ASYMMETRY-ALLOWED ΔKa = ±2 LINES IN AN a-TYPE ROTATIONAL SPECTRUM

Premises and conventions

The molecule is a rigid rotor in one electronic and vibrational state, free of static fields and spin couplings. Transitions are electric-dipole transitions, first order in the radiation field. Energies E are written as frequencies (energy divided by h), angular momenta in units of ħ.

The rotational constants obey A ≥ B ≥ C, with A > C. The principal axes a, b, c are taken as the body-fixed axes z, x, y, so

  H = A J_z² + B J_x² + C J_y².

In formulas, c is the speed of light and b the asymmetry parameter:

  b = (B − C)/(2·A − B − C) = (B − C)/(2·G),  G = A − (B + C)/2.

With this sign b runs from 0 (prolate top, B = C) to 1 (oblate top, A = B). A line is a-type if it is carried by μ_a, the dipole component along the a axis.

The basis consists of symmetric-top states |J,K,M⟩. K is the projection on z, M the projection on the space-fixed axis Z. Each state is a positive multiple of the complex conjugate Wigner function with indices J, M, K. Clebsch–Gordan coefficients have Condon–Shortley phases. H does not act on M, which is dropped where not needed. The body-fixed ladder operators then act as

  (J_x ∓ iJ_y)|J,K⟩ = √[J(J+1) − K(K±1)] |J,K±1⟩.  (1)

Problem 1. Which values of K does the asymmetry mix?

Express H through G and b. Find its matrix elements, split it into blocks and label the levels.

Solution. Use

  B J_x² + C J_y² = ½(B + C)(J_x² + J_y²) + ½(B − C)(J_x² − J_y²)

and J_x² + J_y² = J(J+1) − J_z². At given J,

  H = ½(B + C) J(J+1) + G W,  W = J_z² + b(J_x² − J_y²).  (2)

The eigenvectors are those of W, so they depend on A, B, C through b alone. Now J_x² − J_y² is half the sum of the squares of the two ladder operators. Applying (1) twice gives

  ⟨J,K|W|J,K⟩ = K²,
  ⟨J,K+2|W|J,K⟩ = (b/2) √[(J − K)(J − K − 1)(J + K + 1)(J + K + 2)].  (3)

W is real and symmetric, does not couple even K to odd K, and is unchanged under K → −K. Introduce the Wang states

  |J,K,±⟩ = (|J,K⟩ ± |J,−K⟩)/√2,  K > 0,

and count |J,0⟩ as a + state. W splits into four blocks E⁺, E⁻, O⁺, O⁻ (even or odd K, sign + or −). The elements (3) carry over, with two changes. First, |J,0⟩ couples equally to K = 2 and K = −2, which brings a factor √2:

  ⟨J,2,+|W|J,0⟩ = b √(f_J/2),  f_J = (J − 1)J(J + 1)(J + 2).  (4)

Second, K = 1 couples to K = −1, so the diagonal element of |J,1,±⟩ is 1 ± bJ(J+1)/2.

For b > 0 each block is symmetric and tridiagonal, with nonzero elements next to the diagonal. Such a matrix has distinct eigenvalues, so levels of one block do not cross as b grows. Each level keeps as its label Ka the value of K that it has at b = 0. The second label is defined as Kc = J − Ka in the + blocks and Kc = J − Ka + 1 in the − blocks. A level is written (J; Ka, Kc), or briefly 2₀₂ for (2; 0, 2).

Problem 2. Levels up to J = 2 and the mixing angle

Find all levels with J ≤ 2, and the eigenvectors of the one block that is larger than 1 × 1.

Solution. The 1 × 1 blocks follow at once from (2):

  0₀₀ = |0,0⟩,  E = 0
  1₀₁ = |1,0⟩,  E = B + C
  1₁₁ = |1,1,−⟩,  E = A + C
  1₁₀ = |1,1,+⟩,  E = A + B
  2₁₂ = |2,1,−⟩,  E = A + B + 4·C
  2₁₁ = |2,1,+⟩,  E = A + 4·B + C
  2₂₁ = |2,2,−⟩,  E = 4·A + B + C

The level 1₀₁ is a pure K = 0 state for every b, because J = 1 has no K = 2.

The E⁺ block of J = 2 contains |2,0⟩ and |2,2,+⟩. The diagonal elements of W are 0 and 4. With f₂ = 24, the coupling (4) is 2√3 b. Write the eigenvectors as a rotation:

  |2₀₂⟩ = cos t |2,0⟩ − sin t |2,2,+⟩,
  |2₂₀⟩ = sin t |2,0⟩ + cos t |2,2,+⟩.  (5)

The element of W between these two states is 2√3 b cos 2t − 2 sin 2t. It vanishes for

  tan 2t = √3 b = √3 (B − C)/(2·A − B − C).  (6)

Take the branch with t = 0 at b = 0, so that 0 ≤ t ≤ π/6. Put ρ = √(1 + 3b²); then cos 2t = 1/ρ.

The eigenvalues w of the block solve w² − 4w − 12b² = 0, so w = 2 ∓ 2ρ. With (2),

  E(2₀₂) = 3(B + C) − δ,
  E(2₂₀) = 4·A + B + C + δ,  δ = 2(ρ − 1)G.  (7)

The mixing pushes the two levels apart, each by δ.

Problem 3. a-type line strengths for mixed states

Let λ_F be the cosine of the angle between the a axis and the space-fixed axis F = X, Y, Z. The a-type part of the dipole along F is μ_a λ_F. Define the strength of the line between levels ψ and ψ′ as

  S = Σ |⟨ψ′,M′|λ_F|ψ,M⟩|², summed over F, M and M′.  (8)

Express S through the eigenvectors of W. Derive the selection rules and the sum of S over all ψ′.

Solution. The sum over F equals the sum over the spherical components λ_q, q = 0, ±1. Each λ_q is a Wigner function of rank 1 with body-fixed index 0. The integral over three Wigner functions vanishes unless K′ = K, and then

  ⟨J′,K,M′|λ_q|J,K,M⟩ = √[(2J+1)/(2J′+1)] ⟨J M 1 q|J′ M′⟩ ⟨J K 1 0|J′ K⟩.

The first Clebsch–Gordan coefficient does not depend on K. Its square, summed over M, q and M′, gives 2J′ + 1. Let u_K and u′_K be the real expansion coefficients of the two levels. Then

  S = (Σ_K u′_K u_K r_K)²,  r_K = √(2J+1) ⟨J K 1 0|J′ K⟩.  (9)

The sum over K inside the square is called the amplitude of the line. The coefficients for coupling to rank 1 give

  J′ = J + 1 (R):  r_K = √{[(J+1)² − K²]/(J+1)},
  J′ = J (Q):  r_K = K √{(2J+1)/[J(J+1)]},
  J′ = J − 1 (P):  r_K = −√[(J² − K²)/J].  (10)

The Q and P forms need J ≥ 1.

Selection rules. Since K is conserved term by term, a-type lines join even blocks to even blocks and odd to odd: ΔKa is even. For R and P, r_K is even in K, so the Wang sign is kept. For Q, r_K is odd in K, so the Wang sign is reversed. For every allowed pair, the terms K and −K combine so that (9) holds with Wang coefficients and K ≥ 0.

The dipole components along x and y have body-fixed index ±1 and join even K to odd K. They add nothing to the lines treated here.

Sum rule. Sum (8) over all ψ′ by closure and use λ_X² + λ_Y² + λ_Z² = 1. Each of the 2J + 1 values of M contributes 1:

  Σ S = 2J + 1, summed over all ψ′.  (11)

Problem 4. The a-type lines of the level 1₀₁

Find their strengths for any b. Obtain the limit of small b, with a bound, and the oblate limit.

Solution. The level 1₀₁ lies in E⁺ and has u₀ = 1. Its partners must lie in E⁺ of J′ = 0, E⁻ of J′ = 1 or E⁺ of J′ = 2. The block E⁻ of J′ = 1 is empty. Three lines remain.

For J′ = 0, r₀ = −1 and S(1₀₁ – 0₀₀) = 1.

For J′ = 2, r₀ = √2, and (9) picks out the K = 0 coefficient of each state in (5). Call the two lines strong (s) and weak (w):

  S_s = S(2₀₂ – 1₀₁) = 2 cos²t,
  S_w = S(2₂₀ – 1₀₁) = 2 sin²t.  (12)

The weak line changes the label Ka by 2, although the dipole conserves K. It is carried by the K = 0 part of 2₂₀. The three strengths add to 1 + 2 = 3, as (11) requires: the weak line gains what the strong line loses.

With cos 2t = 1/ρ and ρ² − 1 = 3b²,

  S_s = 1 + 1/ρ,
  S_w = 1 − 1/ρ = 3b²/[ρ(ρ + 1)].  (13)

The binomial series of 1/ρ, convergent for 3b² < 1, gives

  S_w = 3b²/2 − 27b⁴/8 + …  (14)

So the weak line tends to 3b²/2. By (13), this leading term exceeds S_w by the factor ρ(ρ + 1)/2 ≥ 1 and is an upper bound for every b.

S_w rises monotonically with b, because ρ does. At the oblate limit b = 1 one has ρ = 2 and t = π/6, so S_s = 3/2 and S_w = 1/2.

The strengths (13) depend on b alone and are plotted from the prolate limit b = 0 to the oblate limit b = 1, together with the leading term 3b²/2 of (14). The weak line gains what the strong line loses, so that S_s + S_w = 2 throughout. The leading term follows S_w at small b and lies above it for every b > 0, by a factor of 3 at the oblate limit.

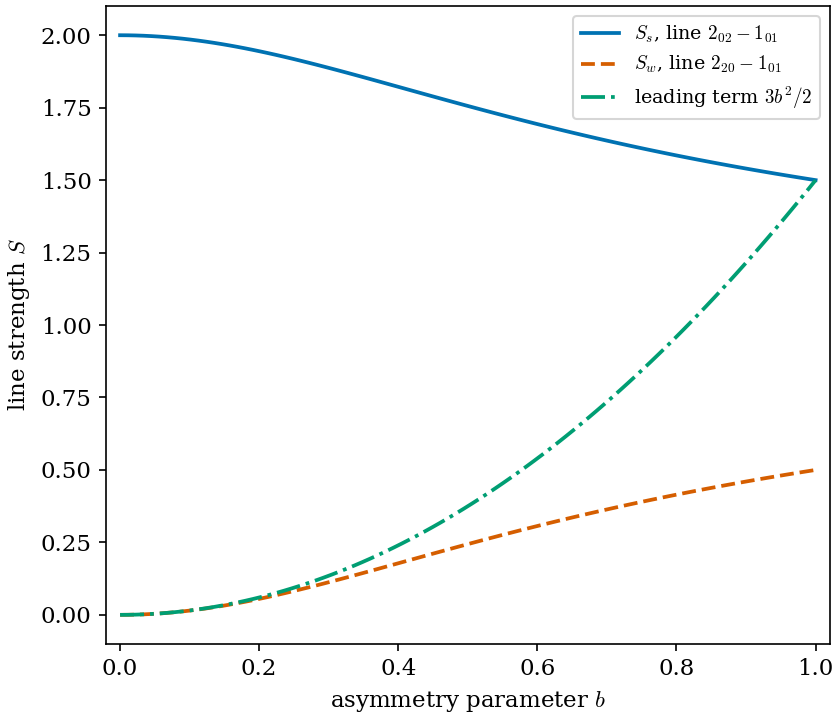

Problem 5. The strength ratio from frequencies

Express S_w/S_s through the frequencies of the three lines of Problem 4.

Solution. Let ν₀ = B + C be the frequency of 1₀₁ ← 0₀₀. From (7),

  ν_s = 2ν₀ − δ,
  ν_w = 4·A + δ = 2ν₀ + 4·G + δ.  (15)

Since ρ ≤ 1 + √3 b, the shift obeys δ ≤ √3 (B − C) < 2ν₀. Hence ν_w > ν_s > 0, and both lines are absorptions from 1₀₁.

By (13), S_w/S_s = (ρ − 1)/(ρ + 1). By (7), δ = 2(ρ − 1)G and 4·G + δ = 2(ρ + 1)G. Therefore

  S_w/S_s = tan²t = δ/(4·G + δ) = (2ν₀ − ν_s)/(ν_w − 2ν₀).  (16)

Equivalently, S_s ν_s + S_w ν_w = 2ν₀(S_s + S_w). The strength-weighted mean frequency of the pair is 2(B + C) for every b. Three frequencies fix the strength ratio, with no knowledge of μ_a.

Problem 6. Higher J at leading order in b

(a) Show that an a-type line with ΔKa = ±2 has S = O(b²) as b → 0 at fixed J.
(b) Find the leading strengths of the lines that join (J; 0, J) to levels with Ka = 2.

Solution. (a) At b = 0 the diagonal elements K² within a block are distinct, so nondegenerate perturbation theory applies. Each order in b moves K by at most 2. A level Ka thus contains K = Ka ± 2n with a coefficient O(bⁿ). If two levels differ by 2 in Ka, every product u′_K u_K in (9) contains at least one factor b. The amplitude is O(b), and S = O(b²).

(b) The gap in W between K = 0 and K = 2 is 4. With the coupling (4), the first-order mixing coefficient is

  η_J = (b/4) √(f_J/2) = b √(f_J/32).

To first order in b,

  (J; 0, J) = |J,0⟩ − η_J |J,2,+⟩,
  (J; 2, J−2) = |J,2,+⟩ + η_J |J,0⟩ + O(b) |J,4,+⟩,
  (J; 2, J−1) = |J,2,−⟩ + O(b) |J,4,−⟩.

The terms in |J,4,±⟩ have no first-order counterpart in (J; 0, J) and drop out of the leading amplitude.

R line, partner (J+1; 2, J−1), J ≥ 1. The amplitude has two terms of opposite sign, one from the mixing in each level:

  η_(J+1) r₀ − η_J r₂ = (b/√32) √[J(J+2)(J+3)] × [(J + 1) − (J − 1)].

Q line, partner (J; 2, J−1), J ≥ 2. The partner lies in E⁻ and has no K = 0 part. The amplitude is

  −η_J r₂ = −(2b/√32) √[(J−1)(J+2)(2J+1)].

P line, partner (J−1; 2, J−3), J ≥ 3. There are again two terms:

  η_(J−1) r₀ − η_J r₂ = (b/√32) √[(J−2)(J−1)(J+1)] × [−J + (J + 2)].

Squaring gives the leading terms

  S_R = b² J(J+2)(J+3)/8,
  S_Q = b² (J−1)(J+2)(2J+1)/8,
  S_P = b² (J−2)(J−1)(J+1)/8.  (17)

At J = 1, S_R = 3b²/2, as in (14). At J = 2, S_Q = 5b²/2. This agrees with the small-b limit of S(2₂₁ – 2₀₂) = (10/3) sin²t, which follows from (5), (9) and (10).

For J ≥ 1 the expressions (17) vanish where the partner does not exist, and

  S_R + S_Q + S_P = b² J(J+1)(2J+1)/4.

By (11), the lines to Ka = 2 take the fraction b²J(J+1)/4 of the a-type strength of (J; 0, J), at leading order.

Problem 7. From strength to intensity

Take an isotropic gas in thermal equilibrium at temperature T, with the same nuclear-spin weight for all levels. Define the intensity I of a line as its absorption cross section per molecule of the gas, integrated over frequency. Find I, and compare the weak line with the strong one.

Solution. Let the lower level have energy E and the upper level E + ν and angular momentum J′. The Einstein coefficient of spontaneous emission is, in SI units,

  Γ = 16π³ ν³ μ_a² S/[3ε₀hc³(2J′ + 1)].  (18)

A single M state of energy E has the population p(E) = exp(−hE/kT)/Q_rot. Here k is Boltzmann's constant and Q_rot the rotational partition function without the common spin weight. The Einstein relations give absorption minus stimulated emission as

  I = [c²/(8πν²)] (2J′ + 1) Γ [p(E) − p(E + ν)].

Insert (18):

  I = [2π² μ_a²/(3ε₀hc Q_rot)] ν S exp(−hE/kT) [1 − exp(−hν/kT)].  (19)

The two lines of (12) share their lower level. In their ratio μ_a, Q_rot and the Boltzmann factor cancel:

  I_w/I_s = tan²t (ν_w/ν_s) [1 − exp(−hν_w/kT)]/[1 − exp(−hν_s/kT)].  (20)

For x > 0 the function 1 − exp(−x) rises and [1 − exp(−x)]/x falls. The last quotient in (20) therefore lies between 1 and ν_w/ν_s:

  tan²t (ν_w/ν_s) ≤ I_w/I_s ≤ tan²t (ν_w/ν_s)².  (21)

The lower bound is the limit T → 0, the upper bound the limit T → ∞.

Now let b → 0 at fixed A and B + C. Then tan²t ≈ 3b²/4 and ν_w/ν_s → 2·A/(B + C). The upper bound has the leading term 3b²A²/(B + C)².

Both upper levels have J′ = 2, so (18) gives Γ_w/Γ_s = tan²t (ν_w/ν_s)³.

Problem 8. The a-type spectrum of a formic acid model

Model formic acid, HCOOH, as a planar rigid rotor with equal nuclear-spin weights. Planarity and the round parameters A = 78 GHz, B = 12 GHz and μ_a = 1.4 debye are assumed. All results below are the model's. Take T = 300 K and the classical partition function for symmetry number 1,

  Q_rot = √[π(kT/h)³/(ABC)].

(a) Find C, b and the mixing angle.
(b) List all a-type lines between J = 1 and J = 2.
(c) Compare the ΔKa = 2 line with 2₀₂ ← 1₀₁ in strength, intensity and emission rate.
(d) Follow the R lines (J+1; 2, J−1) ← (J; 0, J) to J = 2, 6, 10 and 20, and compare with (17).

Solution. (a) For a planar body the moment of inertia about the c axis is the sum of the other two. The rotational constants are inversely proportional to the moments, so 1/C = 1/A + 1/B. This gives

  C = 10.4 GHz,  G = 66.8 GHz,  b = 0.01198.

From (6) and (7), t = 0.01037 rad and δ = 28.7 MHz. The K = 0 weight of the level 2₂₀ is sin²t = 1.075 × 10⁻⁴. The partition function is Q_rot = 8880.

(b) R lines keep both the parity of K and the Wang sign. The odd blocks give 2₁₂ ← 1₁₁ at B + 3·C and 2₁₁ ← 1₁₀ at 3·B + C. Each joins pure K = 1 states and has S = r₁² = 3/2. The block E⁺ gives the two lines (12), at the frequencies (15). The level 2₂₁ has no a-type partner with J = 1. Intensities follow from (19).

  Line | ν (GHz) | S | I (nm² MHz)
  2₁₂ ← 1₁₁ | 43.200 | 3/2 | 4.04 × 10⁻⁶
  2₀₂ ← 1₀₁ | 44.771 | 1.99978 | 5.85 × 10⁻⁶
  2₁₁ ← 1₁₀ | 46.400 | 3/2 | 4.66 × 10⁻⁶
  2₂₀ ← 1₀₁ | 312.029 | 2.1507 × 10⁻⁴ | 2.99 × 10⁻⁸

The leading term for the last line is 3b²/2 = 2.1514 × 10⁻⁴. It exceeds S_w by the relative amount ρ(ρ + 1)/2 − 1 = 3.23 × 10⁻⁴.

(c) The strength ratio is S_w/S_s = 1.075 × 10⁻⁴. Equation (16) gives the same value from 2ν₀ − ν_s = 28.74 MHz and ν_w − 2ν₀ = 267.2 GHz.

The frequency ratio is ν_w/ν_s = 6.97. By (21) the intensity ratio lies between 7.50 × 10⁻⁴ and 0.00522 at any temperature. At 300 K, (20) gives

  I_w/I_s = 0.00511,

which is 47.6 times the strength ratio.

From (18), Γ_s = 8.19 × 10⁻⁷ s⁻¹ and Γ_w = 2.98 × 10⁻⁸ s⁻¹. Their ratio is 0.0364.

(d) Build the E⁺ blocks of J and J + 1 from (3) and (4). For even J both have J/2 + 1 rows. Diagonalise them numerically. The lower level is the lowest eigenvector of block J, with eigenvalue w. The upper level is the second lowest eigenvector of block J + 1, with eigenvalue w′. By (2),

  E = ½(B + C)J(J+1) + Gw,  ν = (B + C)(J + 1) + G(w′ − w).

S follows from (9) and I from (19). S_R is the leading term (17).

  J | ν (GHz) | η_(J+1) | S | S/S_R | I (nm² MHz)
  2 | 334.6 | 0.0232 | 7.16 × 10⁻⁴ | 0.998 | 1.13 × 10⁻⁷
  6 | 429.1 | 0.116 | 0.00722 | 0.932 | 1.75 × 10⁻⁶
  10 | 543.5 | 0.277 | 0.0188 | 0.672 | 6.43 × 10⁻⁶
  20 | 1006.2 | 0.976 | 0.0141 | 0.0777 | 9.34 × 10⁻⁶

In all four rows S lies below S_R, and S/S_R falls as the mixing coefficient η_(J+1) grows. Each of the four lines is more intense than 2₂₀ ← 1₀₁. The ΔKa = 2 line from J = 10 has 215 times the intensity of that line, and 1.10 times the intensity of the ΔKa = 0 line 2₀₂ ← 1₀₁.